\section*{Question}

A silicon nitride trampoline, that is, a thin plate held by narrow tethers, serves as a bolometer. Absorbed power warms the plate, and the warming is read as a shift of its resonance frequency. With no signal present, the plate still exchanges heat at random with its surroundings, and its frequency wanders. Find the Allan variance of the fractional frequency that this exchange causes, for any averaging time, and evaluate it for a model trampoline.

\begin{itemize}
\item[(a)] Find the variance of the plate temperature.
\item[(b)] Find the correlation function of the fractional frequency.
\item[(c)] Find the variance of one time-averaged frequency reading.
\item[(d)] Find the covariance of two adjacent readings.
\item[(e)] Combine these into the Allan variance.
\item[(f)] Obtain the same quantity as an integral over the noise spectrum.
\item[(g)] Find the limits for short and long averaging, and locate the maximum.
\item[(h)] Evaluate the result for the model trampoline, and express it as an absorbed power.
\end{itemize}

\section*{Premises and conventions}

\begin{enumerate}
\item The plate has one uniform temperature $T+x(s)$ at time $s$. Its surroundings stay at $T$. The heat capacity $C$ of the plate and the total thermal conductance $G$ to the surroundings are constants. All heat paths, through the tethers and by radiation, are included in $G$.
\item Plate and surroundings are in thermal equilibrium. The plate energy follows the canonical distribution at temperature $T$, and $x$ is treated as a classical, stationary random variable with zero mean.
\item The random part of the heat flow has zero mean and is uncorrelated with the plate temperature at earlier times.
\item The resonance frequency $f_r$ follows the temperature without delay and to first order. With $f_0$ the frequency at $x=0$, the fractional frequency deviation is
\begin{equation}
y(s)=\frac{f_r(s)-f_0}{f_0}=b\,x(s),
\label{eq:y}
\end{equation}
where $b$ is the fractional frequency coefficient per kelvin. All other sources of frequency noise are set to zero.
\item Readings are means over adjacent intervals of length $\tau$, without dead time:
\begin{equation}
\bar y_1=\frac1\tau\int_0^{\tau}y(s)\,ds,\qquad
\bar y_2=\frac1\tau\int_\tau^{2\tau}y(s)\,ds .
\label{eq:means}
\end{equation}
\end{enumerate}

The Allan variance is defined by
\begin{equation}
\sigma_y^2(\tau)=\tfrac12\left\langle(\bar y_2-\bar y_1)^2\right\rangle ,
\label{eq:def}
\end{equation}
where angle brackets denote the ensemble mean. The Allan deviation is $\sigma_y$, the positive square root. The thermal time is $t=C/G$, and the averaging time in units of it is $u=\tau/t$.

\section*{Solution to part (a): temperature variance}

Let $E_n$ be the energy levels of the plate, held fixed while $T$ varies, and let $\beta=1/(k_BT)$. The canonical probabilities are $p_n=e^{-\beta E_n}/Z$ with $Z=\sum_n e^{-\beta E_n}$. Differentiating $\ln Z$ once gives the mean energy, and differentiating it twice gives the energy variance:
\begin{equation}
\frac{\partial\ln Z}{\partial\beta}=-\langle E\rangle,\qquad
\frac{\partial^2\ln Z}{\partial\beta^2}=\langle E^2\rangle-\langle E\rangle^2 .
\end{equation}
The second derivative is also $-\partial\langle E\rangle/\partial\beta$. Since $d\beta/dT=-1/(k_BT^2)$, a derivative with respect to $\beta$ equals $-k_BT^2$ times a derivative with respect to $T$. Therefore
\begin{equation}
\langle E^2\rangle-\langle E\rangle^2
=k_BT^2\frac{\partial\langle E\rangle}{\partial T}=k_BT^2C .
\end{equation}
The temperature deviation is defined through the energy deviation by $x=(E-\langle E\rangle)/C$. Dividing the energy variance by $C^2$ gives
\begin{equation}
\langle x^2\rangle=\frac{k_BT^2}{C}.
\label{eq:varx}
\end{equation}
A plate of smaller heat capacity thus has the larger temperature variance. The conductance $G$ does not enter; it sets the pace of the fluctuations, as part (b) shows.

\section*{Solution to part (b): correlation function}

Energy conservation for the plate reads
\begin{equation}
C\frac{dx}{ds}=-G\,x(s)+q(s),
\label{eq:balance}
\end{equation}
where $q$ is the random part of the heat flow into the plate. Multiply by $x(0)$ and take the mean for $s>0$. By premise 3, $\langle q(s)x(0)\rangle=0$, so the function $R_x(s)=\langle x(s)x(0)\rangle$ obeys
\begin{equation}
\frac{dR_x}{ds}=-\frac{G}{C}R_x=-\frac{R_x}{t},\qquad R_x(0)=\frac{k_BT^2}{C}.
\end{equation}
The solution for $s>0$ is a decaying exponential. Stationarity gives $R_x(-s)=R_x(s)$, which extends it to negative $s$. With $y=bx$, the correlation function of the fractional frequency is
\begin{equation}
R(s)=\langle y(s)y(0)\rangle=V e^{-|s|/t},\qquad V=\frac{b^2k_BT^2}{C}.
\label{eq:R}
\end{equation}
The constant $V$ is the variance of the instantaneous fractional frequency. Because $b$ enters squared, its sign has no influence on the result.

\section*{Solution to part (c): variance of one reading}

Squaring the first mean in \eqref{eq:means} and inserting \eqref{eq:R} gives
\begin{equation}
\langle\bar y_1^2\rangle=\frac{V}{\tau^2}\int_0^\tau\!\!\int_0^\tau e^{-|s-s'|/t}\,ds'\,ds .
\end{equation}
The integrand is unchanged when $s$ and $s'$ are exchanged. The square is therefore twice the triangle $s'<s$, in which $|s-s'|=s-s'$. The inner integral over the triangle is
\begin{equation}
\int_0^s e^{-(s-s')/t}\,ds'=t\left(1-e^{-s/t}\right).
\end{equation}
The outer integral follows as
\begin{equation}
\int_0^\tau t\left(1-e^{-s/t}\right)ds
=t\tau-t^2\left(1-e^{-\tau/t}\right)
=t^2\left(u-1+e^{-u}\right).
\end{equation}
Doubling this and restoring the prefactor, with $t/\tau=1/u$, gives
\begin{equation}
\langle\bar y_1^2\rangle=\frac{2V}{u^2}\left(u-1+e^{-u}\right).
\label{eq:var}
\end{equation}
By stationarity, $\langle\bar y_2^2\rangle$ has the same value.

\section*{Solution to part (d): covariance of adjacent readings}

Let $s$ lie in the first interval and $s'$ in the second. Then $s'\ge s$ throughout, the modulus in \eqref{eq:R} is $s'-s$, and the double integral factorises:
\begin{equation}
\langle\bar y_1\bar y_2\rangle=\frac{V}{\tau^2}
\int_0^\tau e^{s/t}\,ds\int_\tau^{2\tau}e^{-s'/t}\,ds' .
\end{equation}
The two factors are
\begin{equation}
\int_0^\tau e^{s/t}\,ds=t\left(e^{u}-1\right),\qquad
\int_\tau^{2\tau}e^{-s'/t}\,ds'=t\,e^{-u}\left(1-e^{-u}\right).
\end{equation}
Multiplying the first bracket by $e^{-u}$ turns it into $1-e^{-u}$. Hence
\begin{equation}
\langle\bar y_1\bar y_2\rangle=\frac{V}{u^2}\left(1-e^{-u}\right)^2 .
\label{eq:cov}
\end{equation}
This covariance is positive, so adjacent readings share part of their error, and that part cancels in their difference.

\section*{Solution to part (e): Allan variance}

Expand the square in \eqref{eq:def}. The two variances are equal, so
\begin{equation}
\sigma_y^2(\tau)=\tfrac12\left(\langle\bar y_1^2\rangle+\langle\bar y_2^2\rangle\right)-\langle\bar y_1\bar y_2\rangle
=\langle\bar y_1^2\rangle-\langle\bar y_1\bar y_2\rangle .
\end{equation}
Insert \eqref{eq:var} and \eqref{eq:cov}:
\begin{equation}
\sigma_y^2(\tau)=\frac{V}{u^2}\left[2u-2+2e^{-u}-1+2e^{-u}-e^{-2u}\right].
\end{equation}
Collecting terms gives the required result:
\begin{equation}
\boxed{\;
\sigma_y^2(\tau)=\frac{b^2k_BT^2}{C}\left(\frac{t}{\tau}\right)^2
\left(2u-3+4e^{-u}-e^{-2u}\right),\qquad u=\frac{\tau}{t}\;}
\label{eq:result}
\end{equation}
For the later parts, write
\begin{equation}
F(u)=2u-3+4e^{-u}-e^{-2u},\qquad A(u)=\frac{F(u)}{u^2},\qquad \sigma_y^2=V A(u).
\label{eq:FA}
\end{equation}
The factor $V$ carries the size of the fluctuations, and the dimensionless function $A$ carries the whole dependence on averaging time.

\section*{Solution to part (f): the same result from the spectrum}

Use the one-sided spectral density $S(f)$, normalised so that $\langle y^2\rangle=\int_0^\infty S(f)\,df$. The Wiener--Khinchin theorem holds for a stationary process with an integrable correlation function, which \eqref{eq:R} is. It gives
\begin{equation}
S(f)=4\int_0^\infty R(s)\cos(2\pi fs)\,ds=\frac{4Vt}{1+(2\pi ft)^2}.
\label{eq:S}
\end{equation}
The difference $\bar y_2-\bar y_1$ is the integral of $y$ with weight $-1/\tau$ on the first interval and $+1/\tau$ on the second. With $\omega=2\pi f$, the Fourier transform of this weight is
\begin{equation}
H(f)=-\frac{\left(1-e^{-i\omega\tau}\right)^2}{i\omega\tau}.
\end{equation}
Since $|1-e^{-i\omega\tau}|^2=4\sin^2(\omega\tau/2)$, its squared modulus is
\begin{equation}
|H(f)|^2=\frac{16\sin^4(\omega\tau/2)}{(\omega\tau)^2}=\frac{4\sin^4z}{z^2},\qquad z=\pi f\tau .
\end{equation}
The Allan variance is half the integral of $S|H|^2$ over positive frequencies. Substitute $df=dz/(\pi\tau)$ and $2\pi ft=2z/u$:
\begin{equation}
\sigma_y^2(\tau)=V\,\frac{8}{\pi u}\int_0^\infty\frac{\sin^4z}{z^2\left(1+4z^2/u^2\right)}\,dz .
\label{eq:spec}
\end{equation}
This expression uses neither \eqref{eq:var} nor \eqref{eq:cov}. Part (h) compares it numerically with \eqref{eq:result}.

\section*{Solution to part (g): limits and maximum}

\textbf{Short averaging.} Expand the exponentials in $F$ for small $u$. The terms of order $u^0$, $u^1$ and $u^2$ have the coefficients $-3+4-1$, $2-4+2$ and $2-2$, which all vanish. The third-order coefficient is $-\tfrac46+\tfrac86=\tfrac23$, and the fourth-order one is $\tfrac4{24}-\tfrac{16}{24}=-\tfrac12$. Thus
\begin{equation}
A(u)=\frac{2u}{3}-\frac{u^2}{2}+O(u^3),\qquad
\sigma_y^2\to\frac{2V}{3}\,\frac{\tau}{t}\quad(\tau/t\to0).
\end{equation}
The Allan deviation rises as $\tau^{1/2}$ in this limit, because the temperature has less time to change between two readings when $\tau$ is shorter.

\textbf{Long averaging.} For large $u$ the exponentials vanish and $F\to2u-3$, so that
\begin{equation}
\sigma_y^2\to\frac{2Vt}{\tau}=\frac{2b^2k_BT^2}{G\,\tau}\quad(\tau/t\to\infty).
\label{eq:long}
\end{equation}
Here $t=C/G$ was used, and the heat capacity has cancelled. The Allan deviation falls as $\tau^{-1/2}$. The long-time form is also an upper bound at every $\tau>0$, because
\begin{equation}
2u-F(u)=3-4e^{-u}+e^{-2u}=\left(1-e^{-u}\right)\left(3-e^{-u}\right)>0 .
\label{eq:bound}
\end{equation}

\textbf{Maximum.} Differentiating \eqref{eq:FA} gives $A'(u)=N(u)/u^3$ with $N=uF'-2F$. From $F'=2(1-e^{-u})^2$ and $F''=4e^{-u}(1-e^{-u})$ follows
\begin{equation}
N'(u)=uF''-F'=2\left(1-e^{-u}\right)\left[(2u+1)e^{-u}-1\right].
\end{equation}
The square bracket is zero at $u=0$. Its derivative, $(1-2u)e^{-u}$, is positive up to $u=\tfrac12$ and negative beyond, and the bracket tends to $-1$. It therefore has one positive zero, where it changes from positive to negative. Accordingly $N$ starts from zero, first rises and then falls. For large $u$ it behaves as $-2u+6$ and tends to $-\infty$, so $N$ has one positive zero $u_m$. There $A'$ changes from positive to negative, and $A$ has a single maximum. The condition $N(u_m)=0$ reads
\begin{equation}
u_m\left(1-e^{-u_m}\right)^2=2u_m-3+4e^{-u_m}-e^{-2u_m}.
\end{equation}
Its numerical solution is $u_m=$ 1.893, with $A(u_m)=$ 0.3811. The Allan deviation is thus largest when the averaging time is 1.89 thermal times.

\section*{Solution to part (h): model trampoline bolometer}

The model plate is a square of side 0.1 mm and thickness 100 nm at 300 K. Three parameters are assumed: a volumetric heat capacity of 2 × 10⁶ J\,m$^{-3}$\,K$^{-1}$, a total conductance $G$ of 4 × 10⁻⁸ W\,K$^{-1}$, and a frequency coefficient $b$ of -5 × 10⁻⁵ K$^{-1}$. The heat capacity of the tethers is set to zero. The numbers below belong to this model. The averaging time is 0.2 s.

\textbf{Step 1: thermal quantities.} The heat capacity is the volumetric value times the plate volume, $C=$ 2.00 × 10⁻⁹ J\,K$^{-1}$. The thermal time is $t=C/G=$ 0.0500 s, which gives $u=$ 4. By \eqref{eq:varx}, the root-mean-square temperature deviation is 2.49 × 10⁻⁵ K.

\textbf{Step 2: Allan deviation.} The averaging function is $A(u)=$ 0.3171. As a check, the spectral integral \eqref{eq:spec}, divided by $V$ and cut off at $z=$ 60, gives 0.3171. The integrand is positive and smaller than $u^2/(4z^4)$, so the part cut off adds less than 3.9 × 10⁻⁶. With $\sqrt V=$ 1.25 × 10⁻⁹, the result is
\begin{equation}
\sigma_y(\tau)=\sqrt{V A(u)},
\end{equation}
which evaluates to 7.02 × 10⁻¹⁰. The largest Allan deviation of this model, reached at an averaging time of 0.0946 s, is 7.69 × 10⁻¹⁰.

Step 2 evaluates $\sigma_y$ at a single averaging time; the plot extends it to a range of $\tau$, with $T=$ 300 K, $C=$ 2.00 × 10⁻⁹ J\,K$^{-1}$, $G=$ 4 × 10⁻⁸ W\,K$^{-1}$ and $b=$ -5 × 10⁻⁵ K$^{-1}$ held fixed. The full result follows the rising short-averaging limit on the left and the falling long-averaging limit on the right. Between them it passes through its single maximum, marked by the vertical line, and stays below both limits.

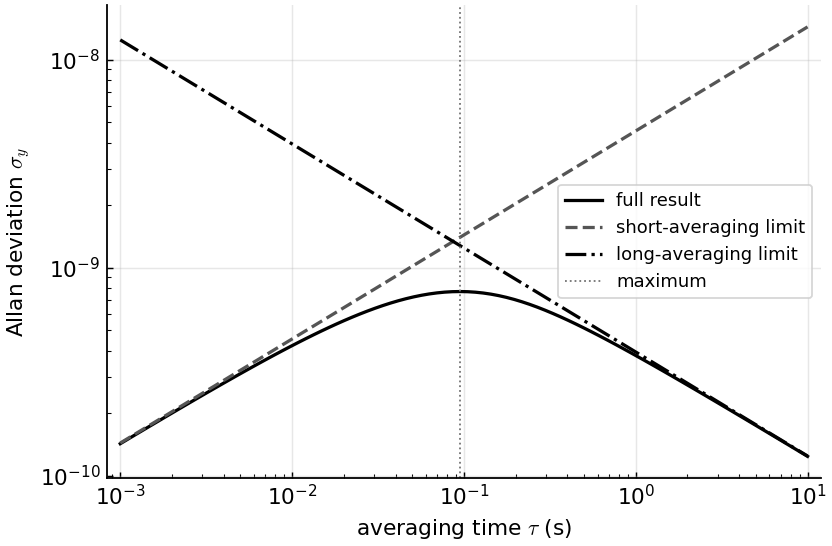

\textbf{Step 3: equivalent absorbed power.} A constant absorbed power $P$ adds a term $P$ to the right side of \eqref{eq:balance}. In the steady state the mean temperature rise is $P/G$, and the mean fractional frequency shift is $bP/G$. The power whose steady shift has the magnitude $\sigma_y$ is therefore
\begin{equation}
P_{\mathrm{eq}}=\frac{G\,\sigma_y(\tau)}{|b|}
=G\sqrt{\frac{k_BT^2}{C}\,A(u)}\;<\;\sqrt{\frac{2k_BT^2G}{\tau}} ,
\end{equation}
where the inequality follows from \eqref{eq:bound}. The coefficient $b$ has cancelled: a more temperature-sensitive resonance enlarges signal and thermal noise by the same factor.

For the model trampoline $P_{\mathrm{eq}}$ is 5.61 × 10⁻¹³ W, below the bound of 7.05 × 10⁻¹³ W.

\textbf{Final answer.} At an averaging time of 0.2 s, temperature fluctuations give the model trampoline an Allan deviation of 7.02 × 10⁻¹⁰, equivalent to a steady absorbed power of 5.61 × 10⁻¹³ W.